# Thermal scaling of transmission through a tapered beam

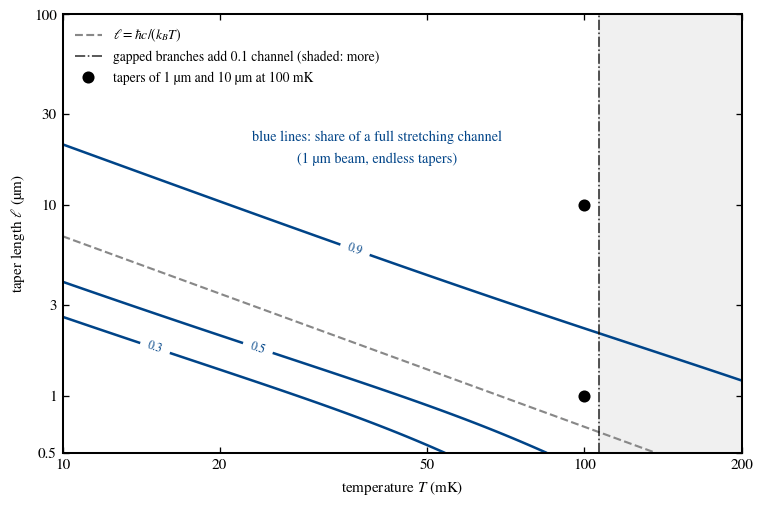

A phonon branch that starts at zero frequency and transmits every wave perfectly conducts heat at the rate $\pi^2k_B^2T/(3h)$ per unit temperature difference, whatever the material. This is one full channel. Tapered ends reduce it by reflecting long waves. The figure shows the remaining share for stretching waves in a silicon nitride beam, calculated with a one-dimensional wave equation. The uniform part has length $L=1$ µm, and beyond each end the width grows as $\cosh^2(s/\ell)$, where $s$ is the distance from that end.

## The scaling law

In such a taper, waves of angular frequency below $c/\ell$ decay instead of travelling, where $c$ is the stretching-wave speed. Heat is carried mainly by waves with $\hbar\omega$ up to a few $k_BT$. The comparison of these two scales defines a thermal length,

$$\ell_T=\frac{\hbar c}{k_BT},$$

drawn as the dashed line. On logarithmic axes it falls by one decade in $\ell$ per decade in $T$. The blue lines run nearly parallel to it, so the share depends mainly on the product $\ell T$: halving the temperature calls for a taper about twice as long.

The spacing between the lines can also be predicted. With $x=\hbar\omega/(k_BT)$, the contribution of each frequency to a full channel is

$$\frac{3}{\pi^2}\left[\frac{x/2}{\sinh(x/2)}\right]^2dx .$$

The bracket is close to one at small $x$. Removing all waves below $x=\ell_T/\ell$ therefore leaves

$$\text{share}\approx1-\frac{3}{\pi^2}\,\frac{\ell_T}{\ell}\qquad(\ell\gg\ell_T,\ \ell\gg L).$$

A share of 0.9 then requires $\ell=30\,\ell_T/\pi^2\approx3.04\,\ell_T$. The heights of the 0.9 line and the dashed line at the left edge give this ratio directly.

## Where the approximation fails

Two departures are visible, with different causes.

- **Short tapers compared with $\ell_T$.** For a share of 0.3 at 10 mK, the formula gives $\ell\approx3.0$ µm. The drawn line starts below the 3 µm mark. The cutoff now reaches frequencies whose thermal weight is well below one, so blocking them costs less than the linear formula assumes.
- **Tapers comparable with the beam.** At 200 mK the formula places the 0.9 line at 1.04 µm, but the drawn line ends higher. Waves above the cutoff are also partly reflected at the two joints, and a longer taper is needed to make up for this loss.

## Use for another beam length

The model contains only two dimensionless ratios, $\ell_T/\ell$ and $L/\ell$. Multiplying both lengths by a factor $a$ and dividing the temperature by $a$ changes neither. This rule is exact within the model, including the regions where the blue lines bend.

Consider a beam with the same material and cross-section, but with $L=3$ µm, at 50 mK. What taper preserves 0.9 of the stretching channel? The equivalent 1 µm beam is at 150 mK, slightly more than halfway from the 100 mK mark to the 200 mK mark on the logarithmic axis. The height of the 0.9 line there, multiplied by three, gives a taper just under 5 µm long. Reading the same line at 50 mK without rescaling gives a somewhat smaller value; the difference is the effect of the longer beam.

The shaded region does not take part in this conversion. It marks where branches with a minimum frequency add more than 0.1 channel, and those frequencies are set by the cross-section. The actual temperature must be compared with the vertical line: at 50 mK the new beam lies well to its left, although its equivalent point falls in the shading.

## Range of validity

The blue lines describe tapers that continue without end. If the tapers open into uniform wide sections, sufficiently long waves pass again, and the loss on cooling no longer follows these lines indefinitely. The one-dimensional equation also becomes unreliable where the taper's width is comparable with the wavelength. Bending and twisting waves obey other taper equations, so their shares cannot be read from this map.